Appendix A. Potential and end field of a balanced superjunction

A.1 Model and result

A drift layer occupies 0 < y < L between two plane equipotential electrodes, with ψ = 0 at y = 0 and ψ = V > 0 at y = L. It consists of alternating n and p pillars, each of width d, that run along y and repeat in x with period 2d. Nothing varies in the third direction. Both kinds of pillar are fully depleted and carry the same density N of ionised dopants, so the charge density is +qN for 0 < x < d and −qN for −d < x < 0, with q the elementary charge. The permittivity ε is a constant scalar. With the abbreviation g = qN/ε, Poisson's equation reads

∇²ψ = −g in the n pillars, ∇²ψ = +g in the p pillars. (A1)

The potential to be derived is

ψ = V y/L + Σ (4g d²/(k³π³)) sin(kπx/d) [1 − cosh(kπ(y − L/2)/d)/cosh(kπL/(2d))], (A2)

where the sum runs over k = 1, 3, 5, … The field vector is −∇ψ. The quantity followed here is the slope ∂ψ/∂y, which is the field component along −y. At the centre of the n pillar's end, x = d/2 and y = 0, and for L/d → ∞ in the pillar term, it is

∂ψ/∂y = V/L + (4G/π²) qNd/ε, (A3)

where G = 1 − 1/9 + 1/25 − … is Catalan's constant and 4G/π² = 0.3712. The second term is the excess over the mean field V/L. Far from the end, it decays along the pillar axis as exp(−πy/d).

Both derivations start from φ = ψ − V y/L, which obeys (A1) and vanishes at y = 0 and y = L. The bounded solution of this problem is unique. The charge is odd under reflection in the planes x = 0 and x = d, so φ is odd as well and vanishes on both planes. It is therefore sufficient to solve

∇²φ = −g for 0 < x < d, 0 < y < L, with φ = 0 on all four sides. (A4)

The p pillar follows from φ(−x, y) = −φ(x, y).

A.2 First derivation: sine modes across the pillar

Let κ = kπ/d with k = 1, 2, 3, …, and define the mode amplitude

f(y) = (2/d) ∫₀ᵈ φ sin(κx) dx.

Multiply (A4) by (2/d) sin(κx) and integrate over the pillar width. Two integrations by parts turn the term with ∂²φ/∂x² into −κ²f, because φ and the sine both vanish at x = 0 and x = d. The charge term contains

(2/d) ∫₀ᵈ sin(κx) dx = 2(1 − cos kπ)/(kπ),

which is 4/(kπ) for odd k and 0 for even k. For even k, the equation f″ = κ²f with f(0) = f(L) = 0 gives f = 0. For odd k,

f″ − κ²f = −4g/(kπ), f(0) = f(L) = 0. (A5)

A constant particular solution is 4g/(kπκ²) = 4g d²/(k³π³). The homogeneous solutions are cosh κ(y − L/2) and sinh κ(y − L/2). The two end conditions are symmetric about y = L/2, so the sinh term drops out, and

f = (4g d²/(k³π³)) [1 − cosh(κ(y − L/2))/cosh(κL/2)].

Summing f sin(κx) over odd k and adding V y/L gives (A2).

Differentiating a term of (A2) with respect to y leaves a magnitude of at most 4g d/(π²k²). These bounds have a finite sum, so the series may be differentiated term by term up to the ends of the layer. On the axis x = d/2, sin(kπ/2) = (−1)^((k−1)/2), and the excess F = ∂φ/∂y is

F(y) = (4g d/π²) Σ (−1)^((k−1)/2) k⁻² sinh(κ(L/2 − y))/cosh(κL/2). (A6)

At y = 0 the ratio of hyperbolic functions becomes tanh(κL/2) = 1 − 2/(exp(kπL/d) + 1). Hence

F(0) = (4g d/π²)(G − δ), 0 < δ < 2/(exp(πL/d) + 1). (A7)

The bounds hold because δ is an alternating series with decreasing terms, which lies between zero and its first term. For L/d → ∞, δ → 0, and (A3) follows.

In the same limit, at fixed y, the ratio in (A6) tends to exp(−κy). With s = exp(−πy/d),

F(y) = (4g d/π²)(s − s³/9 + s⁵/25 − …). (A8)

This sum lies between s − s³/9 and s, so F(y) approaches (4/π²) g d exp(−πy/d) as y/d grows. The prefactor of the decaying tail is thus 4/π², whereas that of the end value is 4G/π².

A.3 Second derivation: a harmonic angle and its images

This route first solves a half-infinite pillar, 0 < x < d and y > 0, in closed form. Let

ζ = exp(iπ(x + iy)/d), w = (2g/π) arg[(1 + ζ)/(1 − ζ)]. (A9)

As the imaginary part of a holomorphic function, w is harmonic. On the sides x = 0 and x = d, ζ is real with |ζ| < 1, so the argument is zero. On the end y = 0, (1 + ζ)/(1 − ζ) = i cot(πx/(2d)), so the argument is π/2 and w = g. Multiplying numerator and denominator by the conjugate of 1 − ζ gives the real form

w = (2g/π) arctan[sin(πx/d)/sinh(πy/d)]. (A10)

Now define

U(x, y) = ∫ (t − y) w(x, t) dt, with t from y to ∞. (A11)

Differentiating twice gives ∂²U/∂y² = w. Since ∂²w/∂x² = −∂²w/∂t², integration by parts gives ∂²U/∂x² = −w, so U is harmonic. It vanishes at x = 0 and x = d. As y → 0, its second derivative in x tends to −g, and two integrations with these zeros give

U(x, 0) = g x(d − x)/2. (A12)

For a layer of finite length, take the image sum

u = Σ (−1)ⁿ [U(x, y + nL) + U(x, L − y + nL)], n = 0, 1, 2, … (A13)

At y = 0 the terms are U(x, 0) + U(x, L) − U(x, L) − U(x, 2L) + …, which telescope to U(x, 0). The same happens at y = L. The function

φ = g x(d − x)/2 − u (A14)

therefore satisfies ∇²φ = −g and vanishes on all four sides. By uniqueness it is the solution of (A4).

The end field follows by one integration. For L/d → ∞ the images recede, and the excess slope is F = −∂U/∂y = ∫ w dt, with t from y to ∞. At x = d/2 and y = 0, use arctan(1/sinh τ) = 2 arctan(exp(−τ)) with τ = πt/d, and then substitute p = exp(−τ):

F(0) = (4g d/π²) ∫₀¹ (arctan p)/p dp = (4G/π²) g d. (A15)

The last step integrates the power series of (arctan p)/p term by term, which produces 1 − 1/9 + 1/25 − … This is (A3) again. By (A10), w at fixed y is largest where sin(πx/d) = 1, so in this limit the excess along the end of the pillar peaks at its centre.

To recover (A2), write arg[(1 + ζ)/(1 − ζ)] = 2 Im artanh ζ = 2 Σ k⁻¹ exp(−κy) sin(κx), with odd k. Each exponential in (A11) integrates to exp(−κy)/κ², so

U = Σ (4g d²/(k³π³)) exp(−κy) sin(κx). (A16)

In (A13), the images of one exponential form a geometric series:

[exp(−κy) + exp(−κ(L − y))]/[1 + exp(−κL)] = cosh(κ(y − L/2))/cosh(κL/2).

At y = 0, (A12) and (A16) express g x(d − x)/2 as the sum of (4g d²/(k³π³)) sin(κx). Inserting both results in (A14) and adding V y/L gives (A2).

The closed form also fixes the trend along the pillar. The function ∂²u/∂y² is harmonic, equals g on both ends by the same telescoping, and is zero on the sides. By the maximum principle it is positive inside. Hence ∂ψ/∂y in the n pillar falls steadily from y = 0 to y = L. Since φ is symmetric about y = L/2, the excess has opposite signs at the two ends.

A.4 Values for a GaN model layer

Take N = 10¹⁷ cm⁻³ in both pillars, with y along the c axis. The compiled static dielectric constant of wurtzite GaN along c is 10.4 at 300 K (Ioffe Institute). The model assumes this value for the x direction too. The assumed geometry and bias are d = 1 µm, L = 10 µm and V = 1000 V.

The scale of the pillar field is qNd/ε = 174 V/µm. The mean field is V/L = 100 V/µm and the excess at the pillar-centre end is 64.6 V/µm, which together make 165 V/µm. The upper bound on δ in (A7) is 4.5 × 10⁻¹⁴.

At the other end of the n-pillar axis, the slope is V/L − F(0) = 35.4 V/µm. It is positive, and the slope falls steadily towards this end, so ψ rises along the whole axis. In the p pillar the ends exchange roles, and the high field sits at x = −d/2, y = L.

The slope departs visibly from the mean field V/L only near the two ends of the layer, and in opposite directions on the axes of the n and p pillars. The curves show ∂ψ/∂y at x = d/2 and x = −d/2 from one electrode to the other, with N = 10¹⁷ cm⁻³, a dielectric constant of 10.4, d = 1 µm, L = 10 µm and V = 1000 V held fixed.

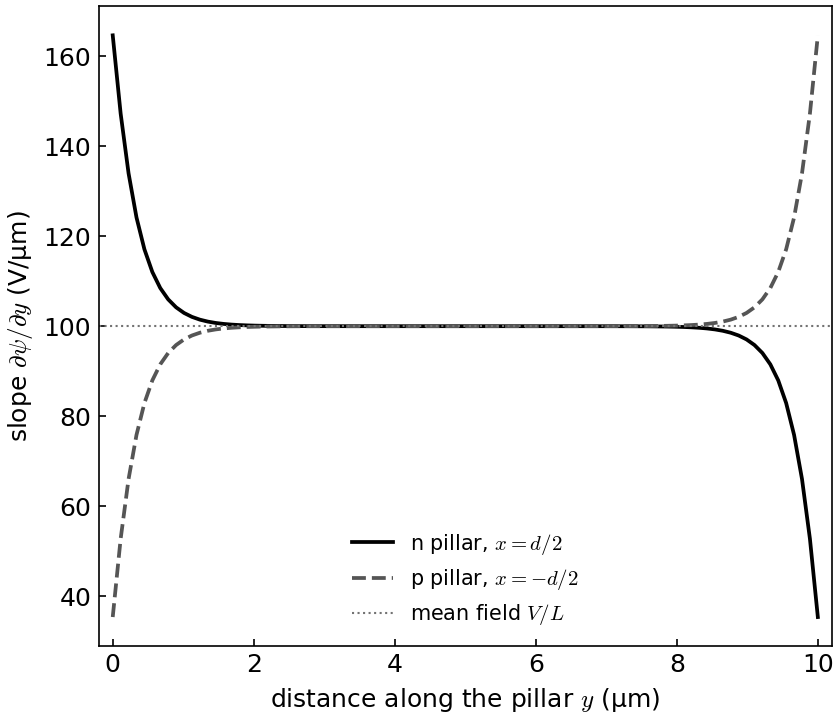

From (A8), the fraction of the end excess that remains on the axis is 0.226 at y = d/2, 0.0472 at y = d and 0.00204 at y = 2d.

A.5 What each route assumes

Both routes use full depletion, equal pillar widths and dopant densities, a constant scalar permittivity, plane equipotential ends and no further charge inside the layer. Charge balance enters through the odd symmetry that sets φ = 0 on the junction planes. Formula (A3) further takes L/d → ∞ in the pillar term, while (A2) holds for any L/d.

The first route assumes that φ can be expanded in the sines that vanish at x = 0 and x = d, and that the series can be differentiated term by term. It needs a charge density that depends on x alone. If that density varies across a pillar but stays odd about both junction planes, (A5) keeps its form, with 4g/(kπ) replaced by the corresponding sine coefficient of the charge density divided by ε.

The second route assumes a uniform charge density within each pillar, because this makes w constant on the end and gives the closed form (A10). It uses the link between harmonic and holomorphic functions, the decay of U that makes the image sum converge, and uniqueness. It reaches the end field (A15) without a sine expansion of φ; the power series in ζ enters when the closed form is rewritten as (A2).